# Inferring a water binding-energy distribution from a pump-down curve

**Question**

I am working through an inverse problem on water desorbing from electropolished steel at 295 K. The readings below are made up for the exercise and rounded as data are. Time $t$ runs from the start of pumping, and $q$ is the number of molecules leaving per unit area and time.

| $t$ (ks) | $q$ (cm⁻² s⁻¹) |
|---:|---:|
| 4 | 5.10 × 10¹⁰ |
| 8 | 2.11 × 10¹⁰ |
| 20 | 7.32 × 10⁹ |
| 40 | 3.25 × 10⁹ |
| 80 | 1.35 × 10⁹ |
| 200 | 4.62 × 10⁸ |

Each reading has an independent relative standard error of 3 %. On top of that, one calibration factor, common to all readings, has a relative standard error of 10 %. The temperature is to be taken as exact.

I am told to assume that the occupied sites have an exponential tail in desorption energy, $g(E)=g_0e^{-E/E_0}$, and that readsorption is absent. What are $E_0$ and $g_0$, and how do the errors in the data reach them?

---

**Answer**

The slope of $\ln q$ against $\ln t$ gives $E_0$. The height of the line gives the density of sites at one particular energy, and $g_0$ follows by extrapolating from there to $E=0$. That extrapolation decides the error of $g_0$.

## 1. From the energy tail to a power law

Let $g(E)\,dE$ be the number of molecules per unit area that sit at $t=0$ on sites with desorption energy between $E$ and $E+dE$. The premises are:

- each molecule desorbs independently, with mean residence time $\tau(E)=\tau_0e^{E/kT}$;
- molecules do not move between sites, and each desorbed molecule is pumped away;
- $T$ is constant, and $\tau_0$ is the same for all sites.

The population at energy $E$ then decays as $e^{-t/\tau}$, and the flux is

$$q(t)=\int \frac{g(E)}{\tau(E)}\,e^{-t/\tau(E)}\,dE .$$

Put $u=t/\tau(E)$. Then $E=kT\ln\frac{t}{\tau_0u}$ and $|dE|=kT\,du/u$. With $a=kT/E_0$, the density becomes $g=g_0(\tau_0u/t)^a$, so

$$q(t)=g_0kT\,\tau_0^{a}\,t^{-1-a}\int_{u_2}^{u_1}u^{a}e^{-u}\,du .$$

If the tail extends from $E_1$ to $E_2$, the limits are $u_1=t/\tau(E_1)$ and $u_2=t/\tau(E_2)$. For $u_1\to\infty$ and $u_2\to0$ the integral is $\Gamma(1+a)$, which gives

$$\boxed{q(t)=g_0kT\,\tau_0^{a}\,\Gamma(1+a)\,t^{-1-a},\qquad a=\frac{kT}{E_0}}$$

A log-log plot is therefore a straight line of slope $-(1+a)$.

## 2. Fitting the line

Let $t_c$ be the geometric mean of the $n=6$ times, and define $x_i=\ln(t_i/t_c)$, so that $\sum x_i=0$. The line is

$$\ln q_i=\ln q_c-(1+a)x_i .$$

Equal relative errors mean equal weights in $\ln q$, to first order in the errors. Least squares then gives

$$\ln q_c=\frac1n\sum_i\ln q_i,\qquad 1+a=-\frac{\sum_i x_i\ln q_i}{S},\qquad S=\sum_i x_i^2 ,$$

where the logarithms are of numerical values in fixed units. Here $t_c=$ 27.3 ks, $S=$ 10.6 and $q_c=$ 5.02 × 10⁹ cm⁻² s⁻¹. The residuals, in units of the random standard error, are:

| $t$ (ks) | $x_i$ | residual$/\sigma$ |
|---:|---:|---:|
| 4 | -1.919 | 0.60 |
| 8 | -1.226 | -1.11 |
| 20 | -0.309 | 0.22 |
| 40 | 0.384 | 0.86 |
| 80 | 1.077 | -0.72 |
| 200 | 1.993 | 0.16 |

Their squares add up to $\chi^2=$ 2.93. Six readings less two fitted parameters leave an expected value of 4, so the scatter about the line is no larger than the stated errors lead one to expect.

## 3. Errors of the slope and the height

Write the error of $\ln q_i$ as $\varepsilon_i+\eta$. The $\varepsilon_i$ are independent with standard deviation $\sigma$, and $\eta$ is the common calibration error with standard deviation $s$, independent of them. Since $\sum x_i=0$, the common part drops out of the slope:

$$\delta a=-\frac1S\sum_i x_i\varepsilon_i,\qquad \delta\ln q_c=\frac1n\sum_i\varepsilon_i+\eta .$$

Squaring and averaging gives

$$\sigma_a^2=\frac{\sigma^2}{S},\qquad \sigma_c^2=\frac{\sigma^2}{n}+s^2,\qquad \langle\delta a\,\delta\ln q_c\rangle=-\frac{\sigma^2}{nS}\sum_i x_i=0 .$$

Slope and height are thus uncorrelated when the height is read at $t_c$. The numbers are

- $a=$ 0.199 ± 0.009,
- $\sigma_c=$ 0.101.

The exponent $a$ lies 22 standard errors above zero. A uniform density of sites, which corresponds to $a=0$ and $q\propto1/t$, therefore does not fit within these errors.

From $E_0=kT/a$ follows $\delta E_0=-E_0\,\delta a/a$ to first order, and hence

**$E_0=$ 128 ± 5.9 meV.**

Neither the calibration factor nor $\tau_0$ enters this result.

## 4. The density of sites

Solving the boxed law for $g_0$ at $t=t_c$ gives

$$g_0=\frac{q_ct_c}{kT\,\Gamma(1+a)}\left(\frac{t_c}{\tau_0}\right)^{a}.$$

This needs a value of $\tau_0$, and data at one temperature cannot supply it. Replacing $\tau_0$ by $\lambda\tau_0$ and $g_0$ by $\lambda^{-a}g_0$ leaves $q(t)$ unchanged at all times for which the power law holds. I take an assumed $\tau_0=$ 10⁻¹³ s.

For the density at any energy in the tail,

$$\ln g(E)=\ln\frac{q_ct_c}{kT}-\ln\Gamma(1+a)+a\left[\ln\frac{t_c}{\tau_0}-\frac{E}{kT}\right],$$

with the numerical values again taken in fixed units. With the digamma function $\psi=\Gamma'/\Gamma$, the derivative with respect to $a$ at fixed $E$ is

$$\frac{\partial\ln g(E)}{\partial a}=\frac{E_p-E}{kT},\qquad E_p=kT\left[\ln\frac{t_c}{\tau_0}-\psi(1+a)\right].$$

Because $\delta a$ and $\delta\ln q_c$ are uncorrelated, the error of the density is

$$\boxed{\sigma^2_{\ln g(E)}=\sigma_c^2+\left(\frac{E-E_p}{kT}\right)^2\sigma_a^2}$$

It is smallest at the pivot energy $E_p$, here 1.028 eV.

**What the pivot means.** The molecules that leave at time $t$ have $u$ distributed as $u^ae^{-u}/\Gamma(1+a)$. Differentiating $\ln\Gamma(1+a)$ once and twice with respect to $a$ gives the mean of $\ln u$ as $\psi(1+a)$ and its variance as $\psi'(1+a)$. Since $E=kT[\ln(t/\tau_0)-\ln u]$, the pivot is the mean desorption energy of the molecules leaving at $t_c$. Their energies spread about it with standard deviation $kT\sqrt{\psi'(1+a)}=$ 28.6 meV. Over the six readings this mean energy moves from 0.979 to 1.079 eV.

Now let the tail extend from an assumed $E_1=$ 0.85 eV to an assumed $E_2=$ 1.25 eV. The fitted density and its error are:

| Energy (eV) | $g(E)$ (cm⁻² eV⁻¹) | $\sigma_{\ln g}$ |
|---:|---:|---:|
| 0.85 | 2.23 × 10¹⁶ | 0.120 |
| 1.028 | 5.53 × 10¹⁵ | 0.101 |
| 1.25 | 9.72 × 10¹⁴ | 0.129 |

The prefactor is the same line continued to $E=0$:

**$g_0=$ 1.7 × 10¹⁹ cm⁻² eV⁻¹, with $\sigma_{\ln g_0}=$ 0.39.**

One standard error multiplies or divides $g_0$ by 1.47. Since $E=0$ lies outside the assumed tail, $g_0$ is a parameter of the line and not a density of sites present at zero energy. The density at $E_p$ is the better number to report, together with $E_0$.

The standard error of $\ln g(E)$ is plotted against desorption energy, together with its contributions from the slope and the height of the fitted line, for $T=$ 295 K and the assumed $\tau_0=$ 10⁻¹³ s. The slope contribution vanishes at $E_p$, where only the height error remains, and it dominates when the line is continued to $E=0$. The three marked points are the ends of the assumed tail and the pivot between them.

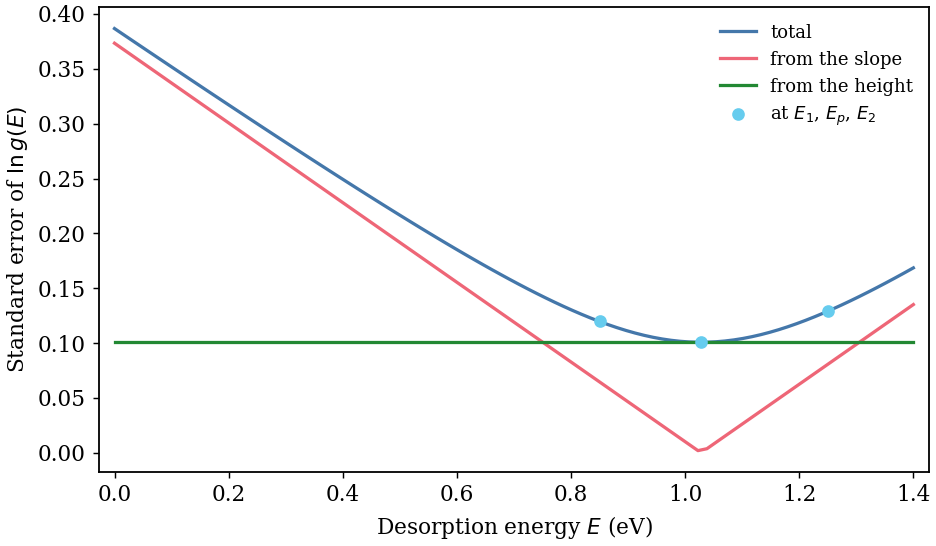

## 5. Two systematic checks

**Finite tail.** Cutting the tail at $E_2$ removes the part of the gamma integral below $u_2$, and this loss grows with $t$. Cutting it at $E_1$ removes the part above $u_1$, and this loss shrinks with $t$. At the last reading the first loss is a fraction 2.0 × 10⁻⁴ of $\Gamma(1+a)$. The second is smaller than that even at the first reading. Together they stay below a tenth of the random error of one reading, so for this assumed tail the infinite limits are justified.

**Choice of $\tau_0$.** With $\tau_0\to\lambda\tau_0$, the inferred density at each energy becomes

$$\lambda^{-a}g_0e^{-E/E_0}=g(E+kT\ln\lambda).$$

The whole distribution slides down in energy by $kT\ln\lambda$ and keeps its shape. For an assumed $\lambda=$ 10 the slide is 58.5 meV, and $g_0$ is multiplied by 0.632. The density at the pivot keeps its value, while the pivot moves with the distribution. This shift is separate from the statistical errors above.

So the curve fixes the decay energy $E_0$ without knowledge of $\tau_0$, and it fixes the density at the pivot to within the calibration and reading errors. The energy at which that density sits is as good as the assumed $\tau_0$.